# How long does copper take to reflow into a narrow trench by surface diffusion?

**Question.** I have a Ru-lined trench, 20 nm wide and 80 nm deep, at 300 °C. A thin copper film wets both side walls, a flat copper overburden lies on top, and a semicircular meniscus sits at the bottom. Curvature should pull copper down the walls until the trench is full. How does the filling time depend on depth and width? And what drives atoms along the side walls, which are straight and have no curvature?

---

**Answer.** For a trench of depth $H$ and clear width $w$, with $H\gg w$, the filling time is

$$
t_{\rm fill}=\frac{H^2w^2}{8B},\qquad B=\frac{\nu D_s\gamma\Omega^2}{k_BT}.
$$

Here $D_s$ is the surface diffusivity, $\nu$ the number of mobile surface atoms per area, $\gamma$ the surface energy, $\Omega$ the atomic volume and $T$ the temperature. The drive along the walls is a gradient of chemical potential. On a straight wall, the thickness of the wetting film carries that gradient.

## Premises and conventions

1. The trench is long and uniform along its axis, so the problem is two-dimensional. Areas in the cross-section stand for volumes per unit trench length.
2. The width $w$ is measured between the liner faces. Copper moves by surface diffusion alone, at uniform temperature, with constant and isotropic $\gamma$ and with the same product $\nu D_s$ on the film and on the meniscus.
3. The curvature $\kappa$ is positive where the centre of curvature lies on the open side of the surface. The meniscus therefore has positive $\kappa$.
4. The liner attracts copper. This lowers the chemical potential of a film of thickness $\delta$ by $\Omega\Pi(\delta)$, where $\Pi$ falls to zero as the film becomes thick. The range of $\Pi$ is a length $\lambda\ll w$.
5. The overburden is an ample reservoir. Down to the trench mouth it holds the potential of a flat, thick surface, which is taken as zero.
6. The meniscus meets both wetted walls tangentially.

With premises 3 and 4, the chemical potential per atom is

$$
\mu=-\Omega(\gamma\kappa+\Pi)=-\gamma\Omega K,\qquad K=\kappa+\frac{\Pi}{\gamma}.
$$

The first term is the Gibbs–Thomson shift: atoms on a concave surface have a lower potential than atoms on a flat one. The quantity $K$ has the dimension of a curvature and equals the true curvature wherever the copper is thick.

## Step 1: the flux law

Let $s$ be the distance down a wall from the mouth. By the Nernst–Einstein relation, a force $-\partial\mu/\partial s$ gives a surface atom the mean drift velocity $-(D_s/k_BT)\,\partial\mu/\partial s$. Multiplying by $\nu$ gives the number of atoms that pass per unit time and unit trench length. Multiplying by $\Omega$ turns this number into a volume:

$$
q=-\frac{\Omega\nu D_s}{k_BT}\frac{\partial\mu}{\partial s}
=\frac{\nu D_s\gamma\Omega^2}{k_BT}\frac{\partial K}{\partial s}
=B\,\frac{\partial K}{\partial s}.
$$

The flux $q$ is positive downwards, toward larger $K$. Since $q$ is an area per time and $\partial K/\partial s$ an inverse area, $B$ has the dimension length$^4$/time.

## Step 2: the two ends of the wall

At the mouth, premise 5 gives $K=0$.

At the bottom, take $K$ as uniform over the meniscus for now; Step 6 derives the condition for this. The copper there is thick, so $K=\kappa$, and a curve of uniform curvature is a circular arc. An arc tangent to two parallel walls a distance $w$ apart is a semicircle of radius $w/2$. Its curvature is

$$
K_{\rm men}=\frac{2}{w}.
$$

Let $L$ be the length of wall between the mouth and the line where the meniscus touches the wall. The total change of $K$ over this length is $2/w$.

## Step 3: the potential along a straight wall

Let the copper film store a negligible amount of material, a condition checked below. What enters a wall segment then leaves it, so $q$ does not depend on $s$. By the flux law, $K$ is linear:

$$
K(s)=\frac{2s}{wL},\qquad q=\frac{2B}{wL}.
$$

Curvature alone cannot supply this profile. If $\Pi$ were absent, $K$ would equal $\kappa$, and the surface would turn through the angle

$$
\int_0^L\kappa\,ds=\int_0^L\frac{2s}{wL}\,ds=\frac{L}{w}
$$

in radians. For $L\gg w$ that is many radians, whereas a straight wall turns through none. On the wall the term $\Pi/\gamma$ must therefore carry the gradient.

An explicit wetting law shows that it can. Take $\Pi=\Pi_0e^{-\delta/\lambda}$ with $\Pi_0>2\gamma/w$. Setting $\Pi/\gamma=2s/(wL)$ gives

$$
\delta(s)=\lambda\ln\frac{\Pi_0wL}{2\gamma s}.
$$

The logarithm is positive for all $0<s\le L$, so the film covers the wall. It thins on the way down, and the thinner film has the lower potential. Three checks follow from this profile.

- **Bending.** For small slopes the film's own curvature is $\delta''=\lambda/s^2$. Its ratio to $K$ is $\lambda wL/(2s^3)$, which vanishes at any fixed $s$ as $\lambda\to0$. Nearer the mouth, bending changes how $K$ divides between $\kappa$ and $\Pi/\gamma$. The flux law contains their sum.
- **Film volume.** The area of film on one wall is
$$
\int_0^L\delta\,ds=\lambda L\left[1+\ln\frac{\Pi_0w}{2\gamma}\right].
$$
Relative to the open area $wL$ it vanishes as $\lambda/w\to0$ at fixed $\Pi_0w/\gamma$, so the film does not reduce the width to be filled.
- **Storage.** Let the meniscus rise at speed $V=-dL/dt$. At fixed $s$ the film thickness changes at the rate $\partial\delta/\partial t=-\lambda V/L$. Conservation, $\partial q/\partial s=-\partial\delta/\partial t$, then makes the flux grow by $\lambda V$ between mouth and meniscus. Step 4 shows that each wall delivers $wV/2$. The relative change of flux is thus $2\lambda/w$, which vanishes in the same limit.

The last check justifies the quasi-steady treatment: the potential profile is the steady one for the current $L$, while $L$ itself changes slowly.

## Step 4: the speed of the meniscus

When the meniscus rises by a small height without changing shape, the filled area grows by $w$ times that height. The copper arrives along two walls, so

$$
wV=2q=\frac{4B}{wL}
\qquad\Longrightarrow\qquad
V=-\frac{dL}{dt}=\frac{4B}{w^2L}.
$$

One factor of $w$ comes from the driving curvature $2/w$, the other from the area that must be filled.

## Step 5: the filling time

Separating the variables gives $L\,dL=-(4B/w^2)\,dt$. Let the clock start when the semicircle touches the trench floor at its lowest point. The contact lines then lie at height $w/2$, so the initial wall length is $L_0=H-w/2$. Integration yields

$$
L^2=L_0^2-\frac{8Bt}{w^2}.
$$

The contact lines reach the mouth when $L=0$, at the time

$$
t=\frac{w^2}{8B}\left(H-\frac w2\right)^2 .
$$

For $H\gg w$ the starting height drops out, and the leading term is

$$
\boxed{\,t_{\rm fill}=\frac{H^2w^2}{8B}\,}
$$

In the same limit the unfilled wall length is $L(t)=H\sqrt{1-t/t_{\rm fill}}$. The meniscus accelerates because the path from the reservoir shortens. Setting $L=H/2$ gives $t=\tfrac34t_{\rm fill}$: the lower half of the trench takes three quarters of the time, the upper half one quarter.

## Step 6: when is the meniscus a semicircle?

Step 2 took $K$ as uniform over the meniscus. Copper must nevertheless flow from the walls to the centre of the meniscus, and this flow needs a gradient of its own.

Let $\varphi$ be the angle between the surface tangent and the horizontal, with $\varphi=0$ at the lowest point and $\varphi=\pm\pi/2$ at the walls. On a semicircle the horizontal distance from the centre is $(w/2)\sin\varphi$. The flux through the point $\varphi$ must raise all of the surface between that point and the centre at speed $V$, so it equals $V(w/2)\sin\varphi$. Let $\kappa_c$ be the curvature at the wall. Integrating $q/B$ along the arc from the wall inwards, with arc element $(w/2)\,d\varphi$, gives

$$
\kappa(\varphi)=\kappa_c+\frac{V}{B}\left(\frac w2\right)^2\int_\varphi^{\pi/2}\sin\varphi'\,d\varphi'
=\kappa_c+\varepsilon\cos\varphi,\qquad \varepsilon=\frac{Vw^2}{4B}.
$$

With the speed from Step 4, $\varepsilon=1/L$. Compared with the driving curvature $2/w$, the variation over the meniscus is $w/(2L)$. The semicircle is therefore the leading shape for $L\gg w$.

The same calculation gives the first correction to the speed. The meniscus must still span the trench. Its arc element is $d\varphi/\kappa$, so to first order in $\varepsilon$

$$
w=\int_{-\pi/2}^{\pi/2}\frac{\cos\varphi}{\kappa_c+\varepsilon\cos\varphi}\,d\varphi
\simeq\frac{2}{\kappa_c}-\frac{\pi\varepsilon}{2\kappa_c^2}
\qquad\Longrightarrow\qquad
\kappa_c\simeq\frac2w-\frac{\pi\varepsilon}{4}.
$$

Each wall now carries $q=B\kappa_c/L$, and this must equal $wV/2$:

$$
\frac{wV}{2}=\frac BL\left(\frac2w-\frac{\pi Vw^2}{16B}\right)
\qquad\Longrightarrow\qquad
V=\frac{4B}{w^2\left(L+\pi w/8\right)}.
$$

To this order the meniscus acts as an additional wall length $\pi w/8$. Integrating from $L_0$ to zero, which extends the first-order law to the final stretch where $L$ is no longer large, gives the estimate

$$
t_1=\frac{w^2}{8B}\left[L_0^2+\frac{\pi wL_0}{4}\right],\qquad L_0=H-\frac w2 .
$$

The ratio $t_1/t_{\rm fill}$ tends to 1 as $w/H\to0$. The shorter initial path and the resistance of the meniscus act in opposite directions.

## Numerical illustration

The geometry and temperature are those of the question: $w=20$ nm, $H=80$ nm and 300 °C, or $T=(300+273.15)\ \text{K}=573.15$ K. The copper is represented by a model metal with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| surface energy $\gamma$ | 1.5 J/m² |
| atomic volume $\Omega$ | 0.012 nm³ |
| mobile surface atoms per area $\nu$ | 15 nm⁻² |
| surface diffusivity $D_s$ at this temperature | 10⁻⁹ cm²/s |

The definition of $B$ gives

$$
B=\frac{\nu D_s\gamma\Omega^2}{k_BT}=4.09 × 10⁴\ \text{nm}^4/\text{s}.
$$

With the whole depth still open, $L=H$, the leading law gives a meniscus speed of 5.12 nm/s. The filling time is

$$
t_{\rm fill}=\frac{H^2w^2}{8B}=7.82\ \text{s}.
$$

The aspect ratio $H/w$ is 4.0, so the variation of curvature over the meniscus at $L=H$ is 12.5 % of the driving curvature. The estimate with the starting height and the meniscus resistance is $t_1=7.33$ s, which is 6.3 % below the leading result.

These times belong to the model metal. For another surface diffusivity, with the other parameters unchanged, both times scale as $1/D_s$.

The filling time climbs ever more steeply with depth, and at any given depth a trench twice as wide takes four times as long. The curves show the leading law $t_{\rm fill}=H^2w^2/(8B)$ against $H$ for three widths, with the model metal's parameters from the table and the temperature fixed at 300 °C.

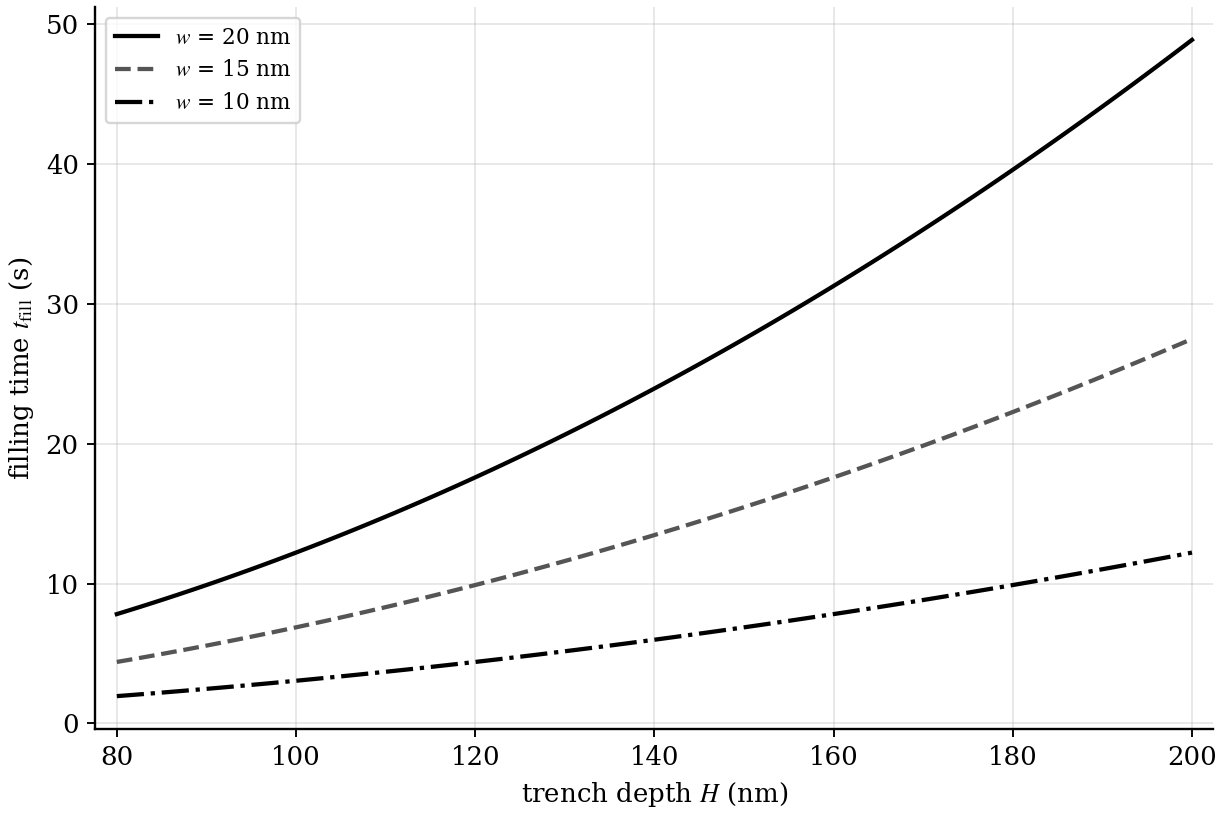

